# Appendix: Capture rate and true defect count from two independent scans

## Definitions and result

A bare silicon wafer carries $N$ real defects, and $N$ is unknown. Two laser scans inspect it. Scan 1 finds $n_1$ of the defects, scan 2 finds $n_2$, and $m\ge 1$ defects are common to both lists. The capture rate $c_1$ is the probability that scan 1 finds a given defect, and $c_2$ is the same for scan 2. A hat marks an estimate. The result is

$$
\hat N=\frac{n_1n_2}{m},\qquad \hat c_1=\frac{m}{n_2},\qquad \hat c_2=\frac{m}{n_1},\qquad
\operatorname{Var}\hat N\simeq \frac{N(1-c_1)(1-c_2)}{c_1c_2}.
$$

The premises common to both derivations are:

- the same $N$ defects are present in both scans;
- every listed event is a real defect, and common defects are matched correctly;
- the scans are independent of each other;
- $N\to\infty$ at fixed rates $0<c_1,c_2<1$.

The word variance needs a convention, because $m=0$ has a nonzero probability and $\hat N$ is then infinite. Both derivations write the error as

$$
\hat N-N=\frac{\varepsilon}{\rho},
$$

where $\varepsilon$ has mean zero and finite variance, and $\rho$ tends to 1 in probability. The large-$N$ variance of $\hat N$ is defined as the leading term of $\operatorname{Var}\varepsilon$. The sign $\simeq$ denotes equality of leading terms.

## First derivation: scan 1 as a set of marked defects

**Estimates.** Hold the list of scan 1 fixed. It divides the defects into $n_1$ marked and $N-n_1$ unmarked ones. Scan 2 finds each defect with probability $c_2$, so the expected number of marked defects it finds is $n_1c_2$. Equating this to $m$ gives $\hat c_2=m/n_1$. Exchanging the roles of the scans gives $\hat c_1=m/n_2$. The expected length of the second list is $Nc_2$, and equating it to $n_2$ gives

$$
\hat N=\frac{n_2}{\hat c_2}=\frac{n_1n_2}{m}.
$$

**Error.** Let $u=n_2-m$ be the number of unmarked defects found by scan 2. Then

$$
\hat N-N=\frac{n_1(m+u)-Nm}{m}=\frac{D}{m},\qquad D=n_1u-(N-n_1)m .
$$

Given the first list, $m$ and $u$ are independent binomial variables with $n_1$ and $N-n_1$ trials and common probability $c_2$. The mean of $D$ is therefore

$$
n_1(N-n_1)c_2-(N-n_1)n_1c_2=0,
$$

and its variance is

$$
\begin{aligned}
\operatorname{Var}D&=n_1^2(N-n_1)c_2(1-c_2)+(N-n_1)^2n_1c_2(1-c_2)\\
&=n_1(N-n_1)N\,c_2(1-c_2).
\end{aligned}
$$

**Variance.** Set $\rho=m/(n_1c_2)$ and $\varepsilon=D/(n_1c_2)$. The mean of $\rho$ is 1 and its variance is $(1-c_2)/(n_1c_2)$, which tends to zero as $n_1$ grows. By Chebyshev's inequality $\rho\to1$ in probability. The other factor has

$$
\operatorname{Var}\varepsilon=\frac{N(N-n_1)(1-c_2)}{n_1c_2}.
$$

By the law of large numbers $n_1/N\to c_1$, so that

$$
\operatorname{Var}\hat N\simeq\frac{N(1-c_1)(1-c_2)}{c_1c_2}.
$$

The mean of $\varepsilon$ is zero for every $n_1\ge1$. Variation of $n_1$ from one scan to the next therefore adds no variance of conditional means.

## Second derivation: likelihood of the overlap

**Likelihood.** Hold both list lengths fixed. Scan 2 treats all defects alike, so each subset of $n_2$ defects is equally likely to be its list. The overlap then has the hypergeometric probability

$$
P_N(m)=\binom{n_1}{m}\binom{N-n_1}{n_2-m}\Big/\binom{N}{n_2},
$$

which contains neither capture rate. For $N$ larger than both $n_1$ and $n_2$, the ratio of neighbouring likelihoods is

$$
\frac{P_{N-1}(m)}{P_N(m)}=\frac{N(N-n_1-n_2+m)}{(N-n_1)(N-n_2)} .
$$

Define $t_N(m)=1-P_{N-1}(m)/P_N(m)$. Since $(N-n_1)(N-n_2)-N(N-n_1-n_2+m)=n_1n_2-Nm$,

$$
t_N(m)=\frac{n_1n_2-Nm}{(N-n_1)(N-n_2)} .
$$

**Estimates.** The likelihood does not fall on the step from $N-1$ to $N$ as long as $t_N\ge0$, which means $N\le n_1n_2/m$. The largest integer that satisfies this condition maximises the likelihood. With $N$ treated as continuous, the zero of $t_N$ is $\hat N=n_1n_2/m$. The two differ by less than 1, while the standard deviation found below grows as $\sqrt N$, so the rounding does not change the leading variance.

At this $\hat N$ the likelihood of the first list length is proportional to $c_1^{n_1}(1-c_1)^{\hat N-n_1}$. Its maximum lies at $\hat c_1=n_1/\hat N=m/n_2$. In the same way $\hat c_2=n_2/\hat N=m/n_1$.

**Moments of the overlap.** Let $E_N$ denote the mean under $P_N$. Both $P_N$ and $P_{N-1}$ sum to 1, hence $E_N[t_N]=0$. Because $t_N$ is linear in $m$, this gives

$$
\mu=E_N[m]=\frac{n_1n_2}{N},\qquad t_N(m)=-\frac{N(m-\mu)}{(N-n_1)(N-n_2)} .
$$

The definition of $t_N$ also gives

$$
E_N[m\,t_N]=E_N[m]-E_{N-1}[m]=\frac{n_1n_2}{N}-\frac{n_1n_2}{N-1}=-\frac{n_1n_2}{N(N-1)} .
$$

The linear form of $t_N$ makes the left side equal to $-N\operatorname{Var}m/[(N-n_1)(N-n_2)]$. Therefore

$$
\operatorname{Var}m=\frac{n_1n_2(N-n_1)(N-n_2)}{N^2(N-1)} .
$$

**Variance.** The error of the estimate is

$$
\hat N-N=\frac{n_1n_2-Nm}{m}=-\frac{N(m-\mu)}{m}.
$$

Set $\rho=m/\mu$ and $\varepsilon=-N(m-\mu)/\mu$. Then

$$
\operatorname{Var}\varepsilon=\frac{N^2\operatorname{Var}m}{\mu^2}=\frac{N^2(N-n_1)(N-n_2)}{(N-1)\,n_1n_2} .
$$

With $n_1/N\to c_1$ and $n_2/N\to c_2$, the leading term is again $N(1-c_1)(1-c_2)/(c_1c_2)$. The variance of $\rho$ is $\operatorname{Var}\varepsilon/N^2$, which falls as $1/N$, so $\rho\to1$ in probability as required.

## Evaluation for one wafer

Take as illustrative readings $n_1=$ 412, $n_2=$ 388 and $m=$ 326. Replacing $N$, $c_1$ and $c_2$ in the variance by their estimates gives the standard error

$$
s=\sqrt{\frac{n_1n_2(n_1-m)(n_2-m)}{m^3}} .
$$

The two lists together contain $n_1+n_2-m$ distinct defects. The estimated number missed by both scans is

$$
\hat N-(n_1+n_2-m)=\frac{(n_1-m)(n_2-m)}{m}.
$$

| Quantity | Value |
|---|---|
| Capture rate of scan 1, $\hat c_1$ | 0.840 |
| Capture rate of scan 2, $\hat c_2$ | 0.791 |
| Defect count, $\hat N$ | 490.4 |
| Standard error, $s$ | 5.0 |
| Distinct defects found | 474 |
| Estimated defects missed by both | 16.4 |

## What each route assumes

**The first route** takes scan 2 to find every defect with one fixed probability $c_2$, independently from defect to defect. The binomial laws of $m$ and $u$ rest on this. Scan 1 enters through its list alone, and the derivation uses $n_1/N\to c_1$. Its rate may therefore differ between defects, with $c_1$ then the mean rate.

**The second route** takes all lists of length $n_2$ to be equally likely for scan 2. This follows from the binomial premise but is weaker: the rate of scan 2 may change as a whole from run to run, provided that it stays the same for all defects within a run. The variance of $m$ then holds at finite $N$ for the given list lengths. The large-$N$ step enters with the replacement of $\rho$ by 1.

**Both routes** fail if the same defects are hard to find in both scans. Let defect $i$ be found with probability $p_i$ by scan 1 and $q_i$ by scan 2, independently once the defect is given. Let $c_1$ and $c_2$ be the means of $p_i$ and $q_i$ over the defects, and $\kappa$ their covariance. The mean overlap is then $\sum_i p_iq_i=N(c_1c_2+\kappa)$. If $c_1$, $c_2$ and $\kappa$ are held fixed as $N$ grows,

$$
\frac{\hat N}{N}\to\frac{c_1c_2}{c_1c_2+\kappa}.
$$

A positive $\kappa$ makes the estimate too low. If either scan has equal rates for all defects, $\kappa=0$ and the limit is 1.

As a model, let half of the defects have an assumed capture rate of 0.95 in both scans, and the other half an assumed rate of 0.60 in both. Then $c_1=c_2=$ 0.775, $\kappa=$ 0.0306, and $\hat N/N$ tends to 0.951. This shortfall does not shrink as $N$ grows, whereas the relative standard error from the variance formula falls as $1/\sqrt N$.

$N$ is varied in the plot, on logarithmic axes, with the capture rates of the two halves held at 0.95 and 0.60. The relative standard error from the variance formula falls steadily and meets the constant limiting shortfall of 4.9 % at $N\approx$ 36. For larger $N$ the shortfall exceeds the standard error, by a factor that keeps growing.

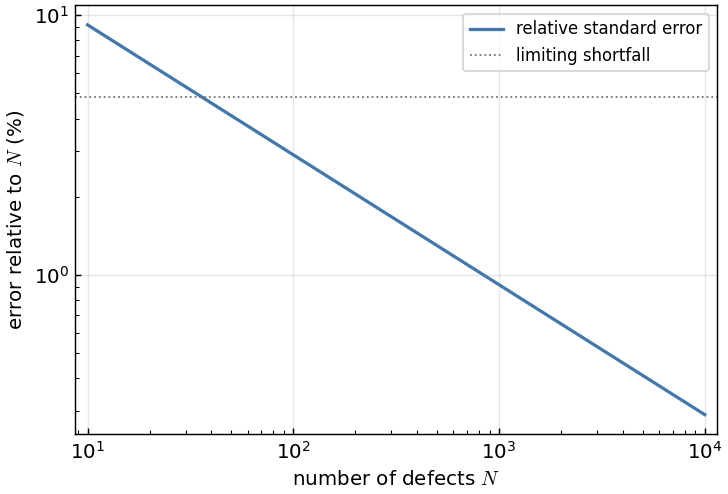

